Virial theorem and critical power of self-focusing

A beam in a medium whose refractive index grows with intensity is pulled inward by the nonlinearity and spread outward by diffraction. This page derives the law for the mean-square radius, the power P_H above which a collimated Gaussian beam must collapse, and the Townes power P_T below which no beam collapses.

1. Premises and conventions

The beam is monochromatic, steady and linearly polarised, with vacuum wavelength λ and k₀ = 2π/λ. The medium is lossless and isotropic, with index

n = n₀ + n₂ I, with n₂ > 0,

where I is the intensity. The scalar complex field is A(x, y, z) exp(ikz) with k = n₀k₀, and time enters through the factor exp(−iωt). The normalisation is |A|² = I.

The symbol r is the transverse position vector with length r, ∇ is the transverse gradient, A* is the complex conjugate of A, and ∫ without limits runs over the transverse plane.

The scalar wave equation is

∂²(A exp(ikz))/∂z² + ∇²A exp(ikz) + n²k₀² A exp(ikz) = 0.

Two approximations are made as premises: the term ∂²A/∂z² is dropped (paraxial beam), and so is the square of n₂I. Then n²k₀² − k² = 2n₀n₂k₀² I = 2k k₀ n₂ I. With the abbreviation

γ = k k₀ n₂

the wave equation becomes the two-dimensional cubic nonlinear Schrödinger equation,

2ik ∂A/∂z + ∇²A + 2γ|A|²A = 0.   (1)

Solved for the derivative, it reads

∂A/∂z = (i/2k) F, with F = ∇²A + 2γ|A|²A.   (2)

The input has finite power, finite gradient integral and finite mean-square radius. The integrations by parts below are carried out for smooth fields that decay fast enough for all boundary terms to vanish.

Four integrals are needed:

P = ∫|A|²   (power)
G = ∫|∇A|²   (gradient integral)
Q = ∫|A|⁴   (quartic integral)
V = ∫r²|A|²   (second moment)

The mean-square radius is ⟨r²⟩ = V/P. The Hamiltonian is used in the normalisation

H = G − γQ.   (3)

2. Two conserved quantities

Power. From (2),

∂|A|²/∂z = 2 Re(A* ∂A/∂z) = −(1/k) Im(A*∇²A).

The nonlinear term has dropped out because |A|⁴ is real. Since ∇A*·∇A is real as well, this is a continuity equation:

∂|A|²/∂z = −∇·J, with J = (1/k) Im(A*∇A).   (4)

Integration over the plane gives dP/dz = 0.

Hamiltonian. Differentiate (3) and integrate the gradient term by parts:

dH/dz = −2 Re ∫(∇²A* + 2γ|A|²A*) ∂A/∂z = −2 Re ∫F* (i/2k) F = 0.

The last step holds because F*F is real. Both P and H therefore keep their input values.

3. First derivative of the second moment

Multiply (4) by r² and integrate by parts, using ∇r² = 2r:

dV/dz = 2∫r·J = (2/k) M, with M = Im ∫A* r·∇A.   (5)

For a collimated input, whose phase is constant across the plane, M = 0 at z = 0.

4. Second derivative: the virial theorem

Write A_z for ∂A/∂z. Then

dM/dz = Im ∫(A_z* r·∇A + A* r·∇A_z).

In two dimensions ∇·r = 2, so integration by parts of the second term gives

∫A* r·∇A_z = −∫A_z r·∇A* − 2∫A_z A*.

The imaginary part of −A_z r·∇A* equals that of A_z* r·∇A, and the imaginary part of −A_z A* equals that of A_z* A. Hence

dM/dz = 2 Im ∫A_z* (r·∇A + A).

Insert A_z* = −(i/2k)F*:

dM/dz = −(1/k) Re ∫F* (r·∇A + A).   (6)

The right side contains three pieces.

(a) The term with A alone:

Re ∫F*A = −G + 2γQ.

(b) The Laplacian with r·∇A. One integration by parts gives

Re ∫∇²A* r·∇A = −Re ∫∇A*·∇(r·∇A) = −∫(|∇A|² + ½ r·∇|∇A|²).

For any decaying function f, ∫r·∇f = −2∫f in two dimensions. The two contributions are −G and +G, and their sum is zero.

(c) The nonlinear term with r·∇A:

Re ∫2γ|A|²A* r·∇A = γ∫|A|² r·∇|A|² = (γ/2)∫r·∇|A|⁴ = −γQ.

The sum of the three pieces is −G + γQ = −H. Equation (6) becomes dM/dz = H/k, and with (5)

d²V/dz² = (2/k²) H.   (7)

Dividing by the constant P gives the virial theorem for the mean-square radius:

d²⟨r²⟩/dz² = (2/k²) H/P = constant.   (8)

The cancellation in (b) and the factor in (c) both used the dimension two. They make G and Q enter in the combination that is conserved, so (7) integrates at once:

V(z) = V(0) + V′(0) z + (H/k²) z².   (9)

This holds for as long as the solution exists.

5. Collimated Gaussian input

Take

A(r, 0) = √(2P/(πw₀²)) exp(−r²/w₀²).

Here w₀ is the radius at which the intensity has fallen by the factor e². The Gaussian integrals are

⟨r²⟩₀ = w₀²/2,  G = 2P/w₀²,  Q = P²/(πw₀²).

Therefore

H = (2P/w₀²)(1 − γP/2π).   (10)

The Hamiltonian changes sign at P_H = 2π/γ. With γ = k k₀ n₂ = 4π² n₀n₂/λ² this is

P_H = λ²/(2π n₀n₂).   (11)

Insert (10) in (9), divide by P, set V′(0) = 0, and define the Rayleigh length in the medium, z_R = k w₀²/2 = π n₀w₀²/λ. The result is

⟨r²⟩ = ⟨r²⟩₀ [1 + (z/z_R)² (1 − P/P_H)].   (12)

The beam radius w₀ has dropped out of P_H. It enters (12) only through ⟨r²⟩₀ and z_R.

Below P_H the mean-square radius grows with distance, at P_H it keeps its input value, and above P_H it shrinks, as the plot of (12) shows for a collimated Gaussian input at five fixed values of P/P_H. For P = 2P_H the parabola reaches zero at z = z_R. Each curve describes the beam only for as long as the solution exists.

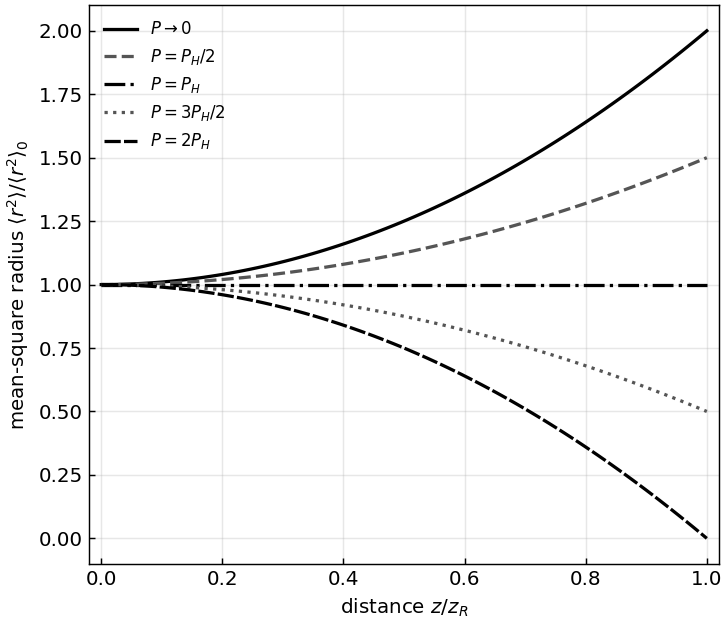

6. Collapse when H is negative

A solution is said to collapse at z_c if G grows without bound as z approaches z_c from below. The standard existence theorem for (1), valid for inputs with finite P and G, states that a solution either continues to all z > 0 or collapses at a finite z_c.

Suppose P > P_H. The bracket in (12) then falls to zero at

z_V = z_R/√(P/P_H − 1).   (13)

A field with P > 0 has V > 0, so the solution cannot reach z_V with finite G. It must collapse at some z_c ≤ z_V. Thus z_V is an upper bound on the collapse distance. The argument does not require the whole beam to shrink to a point at z_c, since G can diverge while V is still positive.

The same reasoning applies to any input with H < 0, because the parabola (9) then reaches zero at a finite positive z.

7. No collapse below the Townes power

A negative H is sufficient for collapse. An upper bound on Q in terms of G and P gives a condition that excludes collapse. Weinstein's sharp form of the Gagliardo–Nirenberg inequality supplies this bound. For every field in the plane with finite P and G,

Q ≤ (2/N_c) G P, with N_c = ∫R².   (14)

Here R is the positive, radially symmetric, decaying solution of

∇²R − R + R³ = 0,

written in dimensionless coordinates. It is called the Townes profile, and equality holds in (14) when the field has this shape.

Insert (14) in (3):

H ≥ G (1 − P/P_T), with P_T = N_c/(2γ).   (15)

If P < P_T, the bracket is positive, and

G ≤ H/(1 − P/P_T)

at every z. The right side is constant, so G stays bounded and the existence theorem excludes collapse. This covers every input shape and every input phase with finite P and G.

Define b = N_c/2π. Then

P_T = b λ²/(4π n₀n₂),  P_T/P_H = b/2.   (16)

The name Townes power is justified by a direct check. For any q > 0, the field

A = (q/√(2γ)) R(qr) exp(iq²z/2k)

solves (1): the z derivative contributes −q²A, and the other two terms contribute q²A by the equation for R. Its power is N_c/(2γ) = P_T, whatever the value of q. A Townes beam propagates without change of shape.

The threshold cannot be raised. Give a collimated field the Townes shape and a power P > P_T. Equality in (14) makes H = G(1 − P/P_T) < 0, and section 6 then requires collapse.

8. The value of b

By (14), b is the smallest value of GP/(πQ) over all nonzero fields. This ratio does not change when a field is rescaled in amplitude or in width, so a trial field needs no scale. A Gaussian gives 2. A lower value comes from the trial field

u = exp(−βt)/√t, with t = √(1 + ρ²),

where ρ is the scaled radius and β > 0 is a shape parameter. With ρ dρ = t dt and the exponential integrals E_m(x) = ∫₁^∞ exp(−xt) t^(−m) dt, the three integrals divided by 2π are

P̂ = exp(−2β)/(2β)
Q̂ = E₁(4β)
Ĝ = β²[P̂ − E₂(2β)] + β[E₁(2β) − E₃(2β)] + ¼[E₂(2β) − E₄(2β)]

The expression for Ĝ follows from du/dρ = −(β + 1/(2t)) u ρ/t. The ratio to be minimised is 2ĜP̂/Q̂. Its minimum over β is about 1.86, which gives the bound

b ≤ 1.87.

The unrounded minimum is the variational value used below as the estimate of b. Because it makes b/2 less than 1, it also establishes P_T < P_H by (16).

For a collimated Gaussian the conclusions are:

P < P_T: no collapse, and (12) holds at all z.
P_T ≤ P ≤ P_H: neither argument decides. H is not negative, and (15) gives no bound on G.
P > P_H: collapse at or before z_V.

At P = P_H the mean-square radius is constant for as long as the solution exists. This does not make the Gaussian a stationary beam: a constant second moment leaves the shape free to change.

9. Numerical illustration: infrared beam in a semiconductor wafer

Consider a model semiconductor wafer of thickness 0.775 mm, lossless at the vacuum wavelength 2200 nm. Its assumed linear index is n₀ = 3.5, and its assumed nonlinear index is n₂ = 10⁻¹⁷ m²/W. A collimated Gaussian beam starts at the entrance face with w₀ = 5.0 µm and carries P = 50 kW inside the wafer.

Equation (11) gives P_H = 22.0 kW. Equation (16), with the variational value of b, gives P_T ≈ 20.5 kW. The ratio P_T/P_H is about 0.931.

The beam power is 2.27 times P_H, so H is negative. The Rayleigh length in the medium is z_R = 125 µm, and (13) gives

z_V = 111 µm.

This is less than the wafer thickness. Within the premises of section 1, the model beam collapses inside the wafer, at a depth of at most z_V.